# When can secondaries in the sheath carry a capacitive discharge?

**Lecturer:** The claim is this. Let a sheath in front of an electrode have uniform ion density, maximum width $s$, and voltage $V$ at the moment of maximum width. Let the ionisation coefficient be $\alpha(E)=Ap\exp(-Bp/E)$, with $p$ the pressure, $E$ the magnitude of the field, and $A$, $B$ positive constants of the gas. If secondary electrons released by ions sustain the discharge by ionising in the sheath alone, then

$$A p s\,E_2\!\left(\frac{1}{2}\,\frac{Bps}{V}\right)\ \ge\ \ln\!\left(1+\frac1\gamma\right),\qquad E_n(z)=\int_1^\infty \frac{e^{-zt}}{t^n}\,dt .$$

Here $\gamma>0$ is the mean number of electrons released per ion that reaches an electrode.

**Student:** "In the sheath alone" sounds vague. What exactly is assumed?

**Lecturer:** Six premises.

1. The sheath is planar. Position $x$ runs from the electrode at $x=0$ towards the plasma. The ions are singly charged, and their density $n$ is uniform and constant in time.
2. At time $t$ the sheath fills $0<x<S(t)$, with $0\le S(t)\le s$. The electron charge inside it is neglected, and the field vanishes at its edge $x=S(t)$.
3. Electrons in the sheath drift against the field. Per unit length of drift, each one makes $\alpha(E)$ ionisations on average, with $E$ taken at its own place and time. Each ionisation yields one ion and one new electron. Attachment and recombination in the sheath are left out.
4. All ions of the discharge are made by avalanches that start with a secondary electron at an electrode and are counted until they first meet the moving sheath edge. Ionisation by plasma electrons is set to zero.
5. Ions are the sole cause of electron emission.
6. The discharge is periodic, and if it has two electrodes, both have the same $s$, $V$ and $\gamma$.

## The field

**Student:** Then start with the field. I would have put $V/s$ into $\alpha$.

**Lecturer:** Poisson's equation decides that. With $q$ the elementary charge and $E_x$ the field component along $x$,

$$\frac{dE_x}{dx}=\frac{qn}{\varepsilon_0},\qquad E_x(S)=0 .$$

Integrating from $x$ to $S$ gives $E_x=-qn(S-x)/\varepsilon_0$. The field points to the electrode, so electrons are driven towards the plasma. Its magnitude is

$$E(x,t)=\frac{qn}{\varepsilon_0}\,[S(t)-x],\qquad 0<x<S(t).$$

At maximum width, $S=s$, the voltage is the integral of this magnitude:

$$V=\int_0^s\frac{qn}{\varepsilon_0}(s-x)\,dx=\frac{qn s^2}{2\varepsilon_0}.$$

Hence $qn/\varepsilon_0=2\,\frac{V}{s^2}$, and the field at maximum width is

$$E_m(x)=2\,\frac{V}{s}\left(1-\frac{x}{s}\right).$$

At the electrode it is $2\,\frac{V}{s}$, twice the mean field.

**Student:** But the mean is still $V/s$. Doesn't the difference wash out once I integrate?

**Lecturer:** It does not, because $\alpha$ is nonlinear in $E$. We can settle that with numbers once we have the integral.

## One avalanche

**Student:** My next objection is worse. The sheath moves. A secondary may leave the electrode while the sheath is half collapsed, and the edge may move while the electron is on its way. Why should the field at maximum width matter?

**Lecturer:** Because it bounds every other case. Take one secondary released at any phase. By premise 3 its avalanche drifts as a packet, since electrons at the same place and time have the same drift velocity and new electrons appear where the packet is. Let $N$ be the mean number of electrons in the packet when it is at $x$. Then

$$\frac{dN}{dx}=\alpha\big(E(x,t_x)\big)\,N,\qquad N(0)=1,$$

where $t_x$ is the time at which the packet passes $x$. The packet moves towards larger $x$ until it meets the edge, so it passes each $x$ at most once and $t_x$ is well defined.

Since $S(t_x)\le s$, the field obeys $E(x,t_x)\le E_m(x)$. The coefficient rises with the field:

$$\frac{d\alpha}{dE}=Ap\,\frac{Bp}{E^2}\,e^{-Bp/E}>0 .$$

Therefore $\alpha(E(x,t_x))\le\alpha(E_m(x))$ at every point of the path. If the packet meets the edge at $x_1\le s$, then

$$\ln N(x_1)=\int_0^{x_1}\alpha\big(E(x,t_x)\big)dx\ \le\ \int_0^{s}\alpha\big(E_m(x)\big)dx\equiv M .$$

The last step extends the range from $x_1$ to $s$, which adds a non-negative amount.

**Student:** So you never assumed that the electron crosses a frozen sheath?

**Lecturer:** No. The bound holds point by point, whatever the edge does during the crossing.

## The integral

**Student:** Now $M$. The exponent contains $1/(1-x/s)$, which blows up at the edge.

**Lecturer:** It blows up with a minus sign in front, so $\alpha$ tends to zero there. Put $u=1-x/s$, so $dx=-s\,du$ and $E_m=2\,\frac{V}{s}\,u$:

$$M=Aps\int_0^1 e^{-b/u}\,du,\qquad b=\frac{1}{2}\,\frac{Bps}{V}.$$

Next put $t=1/u$. Then $du=-dt/t^2$, and the limits $u=0$ and $u=1$ become $t=\infty$ and $t=1$:

$$M=Aps\int_1^\infty\frac{e^{-bt}}{t^2}\,dt=Aps\,E_2(b).$$

**Student:** And with my mean field?

**Lecturer:** You would replace $E_2(b)$ by $e^{-Bps/V}=e^{-2b}$. Compare two cases:

| $b$ | $E_2(b)$, linear field | $e^{-2b}$, mean field |
|---|---|---|
| 0.1 | 0.723 | 0.819 |
| 1 | 0.148 | 0.135 |

In the first row the mean field overstates the exponent $M$, and in the second row it understates it. Your replacement is thus neither an upper nor a lower bound.

## The balance of ions

**Student:** Fine, one secondary gives at most $e^M$ electrons. Then sustainment needs $\gamma e^M\ge1$, so $M\ge\ln(1/\gamma)$. Where does your extra 1 come from?

**Lecturer:** From counting ions. The packet starts with one electron that came out of the metal and left no ion in the gas. An avalanche that ends with $N$ electrons has made $N-1$ ions. So each secondary makes at most $e^M-1$ ions on average.

Let $J>0$ be the number of ions that reach the electrodes in one period. By premise 5 they release $\gamma J$ electrons. By premise 4 the ions made per period number at most $\gamma J(e^M-1)$. By premise 6 the number of ions in the discharge is the same at the start and the end of a period, so the ions made must replace all ions lost. The ions lost include the $J$ that reach the electrodes. Hence

$$J\ \le\ \gamma J\,(e^M-1).$$

Divide by $J$, then solve for $M$:

$$e^M\ \ge\ 1+\frac1\gamma\quad\Longrightarrow\quad Aps\,E_2\!\left(\frac{1}{2}\,\frac{Bps}{V}\right)\ge\ln\!\left(1+\frac1\gamma\right)\equiv\Lambda .$$

That is the claim.

## Necessary, but is it sufficient?

**Student:** If the inequality holds with equality, does the discharge run?

**Lecturer:** Let us test it with a definite motion. Add three premises for this test: the field is frozen while an avalanche crosses, ions arrive at a constant rate through the period, and every ion made reaches an electrode. Let the edge move as $S=s\sin^2\theta$, where $\theta=\omega t/2$ and $\omega$ is the angular frequency of the drive.

For a frozen width $S=\sigma s$ the field is $2\,\frac{V}{s}\,(\sigma-x/s)$. With $x=\sigma s(1-u)$ it becomes $2\,\frac{V}{s}\,\sigma u$, and $dx=-\sigma s\,du$. The exponent for this width is

$$M(\sigma)=Aps\,\sigma\int_0^1e^{-b/(\sigma u)}du=Aps\,\sigma\,E_2(b/\sigma).$$

The number of new ions per arriving ion, averaged over the period, is

$$\mathcal R=\frac{2\gamma}{\pi}\int_0^{\pi/2}\left[e^{M(\sin^2\theta)}-1\right]d\theta .$$

The range $0<\theta<\pi/2$ covers half a period, and the other half repeats it in reverse.

**Student:** And at equality?

**Lecturer:** $M(\sigma)$ grows strictly with $\sigma$, because both $\sigma$ and $E_2(b/\sigma)$ do. So $M(\sin^2\theta)<M(1)=M$ except at $\theta=\pi/2$. When $M=\Lambda$, the integrand is below $e^\Lambda-1=1/\gamma$ at all other phases, and $\mathcal R<1$. Each generation of ions is smaller than the one before. The condition is necessary, and for this motion equality is not sufficient.

## What it says about the voltage

**Student:** The voltage is hidden inside $E_2$. Can I get a threshold from it?

**Lecturer:** Yes. Differentiating under the integral gives $E_2'(b)=-E_1(b)<0$. At fixed $p$ and $s$, raising $V$ lowers $b$ and raises $M$. As $V$ runs from zero to infinity, $b$ runs from infinity to zero and $M$ from zero to $Aps$, since $E_2(0)=1$. Two cases follow.

- If $Aps\le\Lambda$, no finite voltage satisfies the condition.
- If $Aps>\Lambda$, there is one root $b_*$ of $E_2(b_*)=\Lambda/(Aps)$, and the condition reads
$$V\ \ge\ V_*=\frac{Bps}{2b_*}.$$

**Student:** Then I will just change the sheath width until the threshold is as low as I like.

**Lecturer:** You will hit a floor. Along the threshold, $ps=\Lambda/[A\,E_2(b)]$. Insert this into $V=Bps/(2b)$:

$$V=\frac{1}{2}\,\frac{B\Lambda}{A}\,\frac{1}{b\,E_2(b)} .$$

Pressure and width have dropped out except through $b$. The lowest threshold belongs to the maximum of $g(b)=bE_2(b)$, for which

$$g'(b)=E_2(b)-bE_1(b).$$

Integration by parts gives $E_2(b)=e^{-b}-bE_1(b)$, so $g'(b)=e^{-b}-2bE_1(b)$. It vanishes when

$$b\,e^{b}E_1(b)=\frac{1}{2} .$$

**Student:** How do you know there is one such point, and that it is a maximum?

**Lecturer:** Write $E_1(b)=\int_b^\infty e^{-v}dv/v$, which follows from $v=bt$, and then put $v=b+w$:

$$b\,e^bE_1(b)=\int_0^\infty e^{-w}\,\frac{b}{b+w}\,dw .$$

For each $w>0$ the integrand grows with $b$, from 0 as $b\to0$ to $e^{-w}$ as $b\to\infty$. The integral therefore rises strictly from 0 to 1 and crosses $1/2$ once. Below the crossing $g'>0$, and above it $g'<0$, so it is the maximum. The root is $b_0=$ 0.6101, and $g(b_0)=$ 0.1657. Under our premises, every self-sustained sheath obeys

$$V\ \ge\ V_0=\frac{1}{2}\,\frac{B}{A\,g(b_0)}\,\ln\!\left(1+\frac1\gamma\right).$$

## Numbers for a carbon dioxide discharge

**Student:** Give me a case: carbon dioxide at 10 Torr between copper electrodes, with a maximum sheath width of 0.4 mm.

**Lecturer:** We treat it as a model system. The gas has assumed coefficients $A=$ 20 cm⁻¹ Torr⁻¹ and $B=$ 470 V cm⁻¹ Torr⁻¹, and the electrodes have an assumed yield $\gamma=$ 0.05. The voltages below belong to this model.

The required exponent is $\Lambda=\ln(1+1/\gamma)=$ 3.04. The available factor is $Aps=$ 8, which exceeds $\Lambda$, so a threshold exists. We need

$$E_2(b_*)=\frac{\Lambda}{Aps},$$

whose right-hand side is 0.381. The root is $b_*=$ 0.413, and the threshold is

$$V_*=\frac{Bps}{2b_*},$$

which equals 228 V. The field at the electrode at maximum width, $2\,\frac{V_*}{s}$, is then 1.14 × 10⁴ V/cm.

**Student:** So at that voltage the sheath is just able to feed itself?

**Lecturer:** It passes the necessary condition with equality. With the sinusoidal edge motion of our test, the average number of new ions per arriving ion is $\mathcal R=$ 0.251. This is below 1, so that discharge dies out at $V_*$.

**Student:** And if I may choose the width freely?

**Lecturer:** The floor is $V_0=$ 216 V, reached at a width $s=\Lambda/[Ap\,E_2(b_0)]$ of 0.560 mm. For the model gas and yield, a sheath voltage below $V_0$ rules out sustainment by secondaries in the sheath alone at every pressure and every width. At the stated pressure and width of 10 Torr and 0.4 mm, the stricter requirement is $V\ge V_*$, that is, at least 228 V across the sheath at its maximum width.

The threshold $V_*$ falls steeply as the sheath widens, touches the floor $V_0$ at 0.560 mm, and then rises more gently. The curve shows $V_*$ against the maximum width $s$ for the model gas, with the pressure held at 10 Torr and the yield at $\gamma=$ 0.05. Voltages below the curve fail the necessary condition at that width.

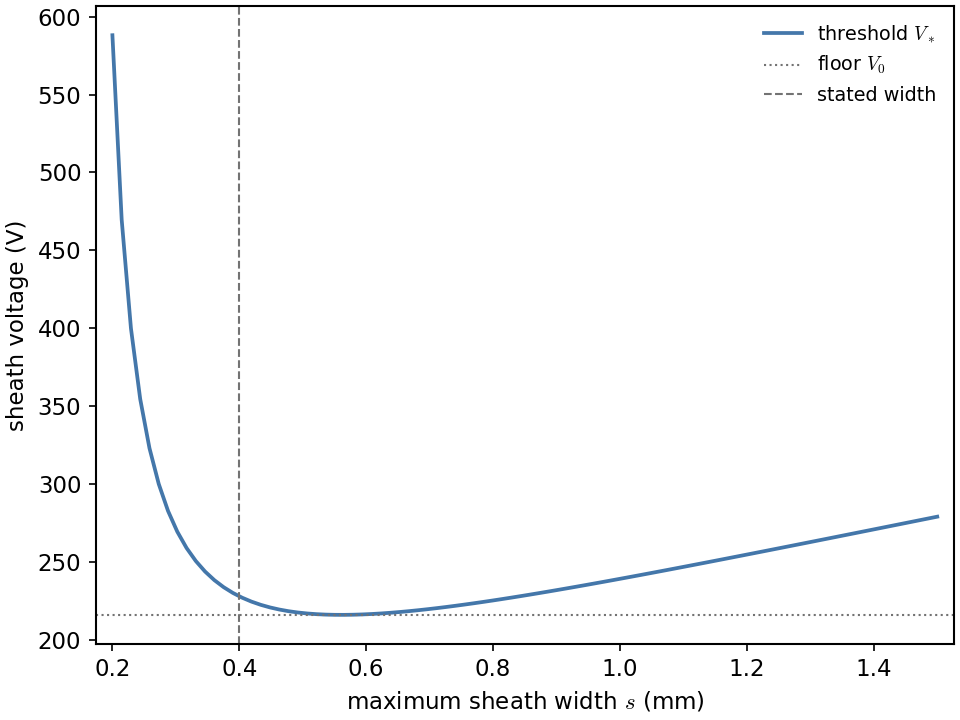

